## Metal recess per cycle from the Pilling–Bedworth ratio

### Premises and conventions

A metal surface is etched in cycles. Each cycle has two steps. The oxidation step turns a layer of metal into oxide. The removal step carries this oxide off as a volatile complex. The quantity sought is the recess $d$, the distance by which the metal surface has moved into the metal after one cycle.

The derivation rests on these premises:

1. The surface is flat and laterally uniform. The oxide covers the same area $A$ as the metal from which it grew, so the change of volume appears as a change of thickness.
2. The metal is pure and has the uniform mass density $\rho_{\mathrm M}$, which the part that remains keeps during the cycle.
3. The oxide has the formula $\mathrm{M}_n\mathrm{O}_q$ and the uniform mass density $\rho_{\mathrm{ox}}$. This is the density of the film as it lies on the metal, with its strain and its pores. The thickness $x$ is that of the same film.
4. Every metal atom that leaves the metal during oxidation is found in the oxide at the end of that step.
5. The removal step takes all of the oxide and no atom of the metal beneath it.
6. The first cycle starts from bare metal. By premise 5, every later cycle then does so too.

The masses of one metal atom, one oxygen atom and one formula unit of oxide are $M_{\mathrm M}$, $M_{\mathrm O}$ and $M_{\mathrm{ox}}=nM_{\mathrm M}+qM_{\mathrm O}$. Molar masses may be used instead wherever a ratio of masses appears, because the Avogadro constant cancels. The recess $d$ and the thickness $x$ are counted as positive lengths.

For iron oxidised to $\mathrm{Fe_2O_3}$, $n=2$ and $q=3$. The two steps are taken to run as

$$2\,\mathrm{Fe}+3\,\mathrm{O}\rightarrow\mathrm{Fe_2O_3},$$

$$\mathrm{Fe_2O_3}+6\,\mathrm{HL}\rightarrow 2\,\mathrm{FeL_3}+3\,\mathrm{H_2O}.$$

Here O stands for oxygen delivered by the oxidant, HL for a diketone and L for the diketonate ligand. The second equation removes both iron atoms of each formula unit, as premise 5 demands.

### Balance of metal atoms

Oxidation consumes a metal layer of thickness $d$ and volume $Ad$. Its mass is $\rho_{\mathrm M}Ad$, so the number of metal atoms in it is

$$N_{\mathrm{lost}}=\frac{\rho_{\mathrm M}A\,d}{M_{\mathrm M}}. \tag{1}$$

The oxide has the volume $Ax$ by premise 1. It contains $\rho_{\mathrm{ox}}Ax/M_{\mathrm{ox}}$ formula units, each with $n$ metal atoms. The number of metal atoms in the oxide is therefore

$$N_{\mathrm{oxide}}=\frac{n\,\rho_{\mathrm{ox}}A\,x}{M_{\mathrm{ox}}}. \tag{2}$$

Premise 4 makes the two numbers equal. The area cancels, and solving for $d$ gives

$$d=x\,\frac{n\,M_{\mathrm M}\,\rho_{\mathrm{ox}}}{M_{\mathrm{ox}}\,\rho_{\mathrm M}}. \tag{3}$$

The factor beside $x$ is the inverse of the Pilling–Bedworth ratio

$$R=\frac{M_{\mathrm{ox}}\,\rho_{\mathrm M}}{n\,M_{\mathrm M}\,\rho_{\mathrm{ox}}}, \tag{4}$$

so that

$$\boxed{d=\frac{x}{R}}. \tag{5}$$

By premise 5 the removal step exposes the metal surface where oxidation left it. Equation (5) is thus the recess of the complete cycle.

The ratio has a direct meaning. Let $v_{\mathrm M}=M_{\mathrm M}/\rho_{\mathrm M}$ be the volume per atom in the metal and $v_{\mathrm{ox}}=M_{\mathrm{ox}}/\rho_{\mathrm{ox}}$ the volume per formula unit in the oxide film. Then

$$R=\frac{v_{\mathrm{ox}}}{n\,v_{\mathrm M}}. \tag{6}$$

It is the volume of oxide divided by the volume of the metal that went into it. The factor $n$ is needed because one formula unit uses up $n$ metal atoms.

### Independence of the growth law

The same result follows from the supply of oxygen. Let $J(t)$ be the number of oxygen atoms built into the oxide per unit area and time. Each formula unit takes up $q$ of them, so the oxide thickness $x(t)$ grows at the rate

$$\frac{\mathrm dx}{\mathrm dt}=\frac{J(t)\,v_{\mathrm{ox}}}{q}. \tag{7}$$

Each formula unit also takes up $n$ metal atoms. The boundary between metal and oxide therefore moves into the metal at the rate

$$\frac{\mathrm dd}{\mathrm dt}=\frac{n\,J(t)\,v_{\mathrm M}}{q}. \tag{8}$$

Comparison of (7) and (8) with (6) gives $\mathrm dd/\mathrm dt=(1/R)\,\mathrm dx/\mathrm dt$. Both lengths are zero at the start of the step, and integration returns $d=x/R$ at every time. The form of $J(t)$ has dropped out. The duration of the oxidation step affects the recess through the thickness $x$ reached at its end.

### Positions of the surfaces during a cycle

Let the $z$ axis point out of the metal, with $z=0$ at the bare surface before the cycle. After oxidation the boundary between metal and oxide lies at

$$z_{\mathrm b}=-\frac{x}{R}. \tag{9}$$

The outer surface of the oxide lies one oxide thickness higher, at

$$z_{\mathrm s}=x-\frac{x}{R}=\left(1-\frac1R\right)x. \tag{10}$$

For $R>1$ the outer surface has risen above its starting position. Removal then lowers it by the full thickness $x$, from $z_{\mathrm s}$ to $z_{\mathrm b}$. The net displacement over the cycle is $-x/R$. The thickness of oxide removed and the recess of the metal are thus different lengths when $R\neq1$.

### Balance of mass

The change of mass per unit area gives a second route to the recess. During oxidation the sample gains the mass of the oxygen taken up. This gain is the mass of the oxide minus the mass of the metal consumed:

$$\mu_+=\rho_{\mathrm{ox}}x-\rho_{\mathrm M}d. \tag{11}$$

Equation (3) gives $\rho_{\mathrm M}d=\rho_{\mathrm{ox}}x\,nM_{\mathrm M}/M_{\mathrm{ox}}$. With $M_{\mathrm{ox}}-nM_{\mathrm M}=qM_{\mathrm O}$, the gain becomes

$$\mu_+=\rho_{\mathrm{ox}}x\,\frac{q\,M_{\mathrm O}}{M_{\mathrm{ox}}}. \tag{12}$$

This is the number of formula units per area times the mass of oxygen in each, as it must be. Removal takes away $\rho_{\mathrm{ox}}x$. The net loss over the cycle is therefore

$$\mu_{\mathrm{net}}=\rho_{\mathrm{ox}}x-\mu_+=\rho_{\mathrm M}d. \tag{13}$$

Two consequences follow. First, $d=\mu_{\mathrm{net}}/\rho_{\mathrm M}$, an expression that contains neither the thickness nor the density of the oxide. Second, division of (12) by (13) gives

$$\frac{\mu_+}{\mu_{\mathrm{net}}}=\frac{q\,M_{\mathrm O}}{n\,M_{\mathrm M}}. \tag{14}$$

This ratio contains no density and no thickness. Under the stated premises it depends on the composition of the oxide and the atomic masses.

### Pores in the oxide

Let pores fill a fraction $p$ of the oxide film, with $0\le p<1$, and let the solid between them have the density $\rho_{\mathrm s}$. The film density is then $\rho_{\mathrm{ox}}=(1-p)\rho_{\mathrm s}$. If $R_{\mathrm s}$ denotes the ratio (4) evaluated with $\rho_{\mathrm s}$, then

$$R=\frac{R_{\mathrm s}}{1-p},\qquad d=\frac{(1-p)\,x}{R_{\mathrm s}}. \tag{15}$$

At equal thickness a porous film holds fewer metal atoms and corresponds to a smaller recess. Use of $R_{\mathrm s}$ in place of $R$ would overstate the recess by the factor $1/(1-p)$.

### Oxide left behind by the removal step

Premise 5 is now relaxed: some oxide may remain, while the metal beneath is still not attacked. Let cycle $j$ grow an additional oxide thickness $g_j$, remove the thickness $r_j$ and leave the thickness $y_j$. The density of the oxide stays uniform. The balance of metal atoms applies to the newly grown oxide, so the recess in cycle $j$ is $g_j/R$. The oxide thickness obeys

$$y_j=y_{j-1}+g_j-r_j. \tag{16}$$

Summing over $N$ cycles makes the intermediate values of $y_j$ cancel. The total recess is

$$D_N=\frac1R\sum_{j=1}^{N}g_j=\frac1R\left(\sum_{j=1}^{N}r_j+y_N-y_0\right). \tag{17}$$

In a periodic state $y_j=y_{j-1}$. The growth then equals the removal in each cycle, and the recess per cycle is the removed thickness divided by $R$.

As a definite case, let each oxidation step bring the total oxide thickness to the same value $x$, and let each removal step take the fraction $\varphi$ of it, with $0<\varphi\le1$. The first cycle starts from bare metal and grows $g_1=x$. Every later cycle starts with the oxide thickness $(1-\varphi)x$ and grows $g_j=\varphi x$. Hence

$$D_N=\left[1+(N-1)\varphi\right]\frac{x}{R}. \tag{18}$$

From the second cycle on, the recess per cycle is $\varphi x/R$. For $\varphi=1$ equation (18) reduces to $D_N=Nx/R$, the sum of $N$ recesses of the form (5).

### Wires and holes

Premise 1 is now replaced by a circular geometry of fixed axial length, and removal is again complete. The volume of oxide is still $R$ times the volume of metal consumed. Let $R>1$.

A metal wire of radius $a$ is oxidised until its metal core has the radius $b$ and the oxide shell has the radial thickness $x$. Per unit length, and after division by $\pi$, the volumes obey

$$(b+x)^2-b^2=R\,(a^2-b^2). \tag{19}$$

This is the quadratic equation $Rb^2+2xb+x^2-Ra^2=0$. Its root that tends to $a$ as $x\to0$ is

$$b=\frac{\sqrt{R^2a^2-(R-1)x^2}-x}{R}. \tag{20}$$

A metal core remains as long as $b>0$, which means $x<a\sqrt R$. Expansion of the square root for $x\ll a$ at fixed $R$ gives the recess

$$d_{\mathrm{wire}}=a-b=\frac{x}{R}+\frac{(R-1)\,x^2}{2R^2a}+O\!\left(\frac{x^4}{a^3}\right). \tag{21}$$

For a circular hole of radius $a$ in the metal, the boundary moves outward to a radius $b>a$, and the oxide occupies the radii from $b-x$ to $b$. The balance of volumes is

$$b^2-(b-x)^2=R\,(b^2-a^2), \tag{22}$$

and the root that tends to $a$ as $x\to0$ is

$$b=\frac{\sqrt{R^2a^2-(R-1)x^2}+x}{R}. \tag{23}$$

The hole stays open during oxidation if $b>x$, which means $x<a\sqrt{R/(R-1)}$. The recess of its wall is

$$d_{\mathrm{hole}}=b-a=\frac{x}{R}-\frac{(R-1)\,x^2}{2R^2a}+O\!\left(\frac{x^4}{a^3}\right). \tag{24}$$

To the order written, equal oxide thickness means a larger recess on the wire and a smaller one in the hole than on the flat surface. Both expressions tend to $x/R$ as $a\to\infty$, in agreement with (5).

The recesses of a wire and a hole, from the full roots (20) and (23), are compared in the figure with the flat-surface recess $x/R$ at equal oxide thickness. All lengths are divided by the initial radius $a$, and $R$ is held at 2.29, the value for the model film of the numerical illustration below. The three curves start with the same slope and separate as $x/a$ grows, with the wire above the flat surface and the hole below it.

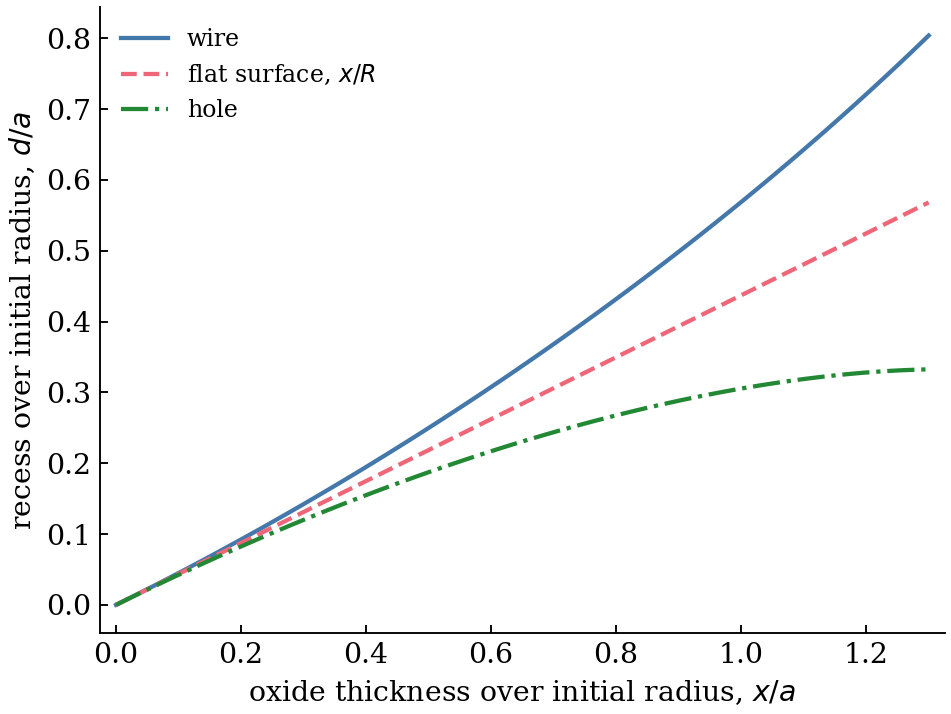

### Numerical illustration

The illustration treats a flat model film with the atomic mass of iron and an oxide of the composition $\mathrm{Fe_2O_3}$. The atomic masses are 55.845 amu for iron and 15.999 amu for oxygen. The film densities are assumed parameters: 8 g/cm³ for the metal and 5 g/cm³ for the oxide. Each cycle grows 1 nm of oxide and removes all of it. The results below are those of this model.

The mass of one formula unit is $M_{\mathrm{ox}}=2M_{\mathrm M}+3M_{\mathrm O}$, or 159.69 amu. Equation (4) with $n=2$ gives the Pilling–Bedworth ratio $R$ = 2.29. Equation (5) then gives the recess per cycle:

$d=x/R$ = **0.437 nm**.

During oxidation the outer surface rises by 0.563 nm, according to (10). Removal lowers it by 1 nm and leaves the metal surface 0.437 nm below its starting position.

By (1), the cycle removes 37.7 metal atoms per nm². Each leaves with three diketonate ligands, so the removal step binds 113 ligands per nm².

The mass gained during oxidation is 0.00150 g/m², and the net loss over the cycle is 0.00350 g/m². Their ratio is 0.430, in agreement with (14).

For a total recess of at least 20 nm, the number of cycles is the smallest integer not below $D/d$, where $D$ is the required recess. This gives 46 cycles and a total recess of 20.1 nm.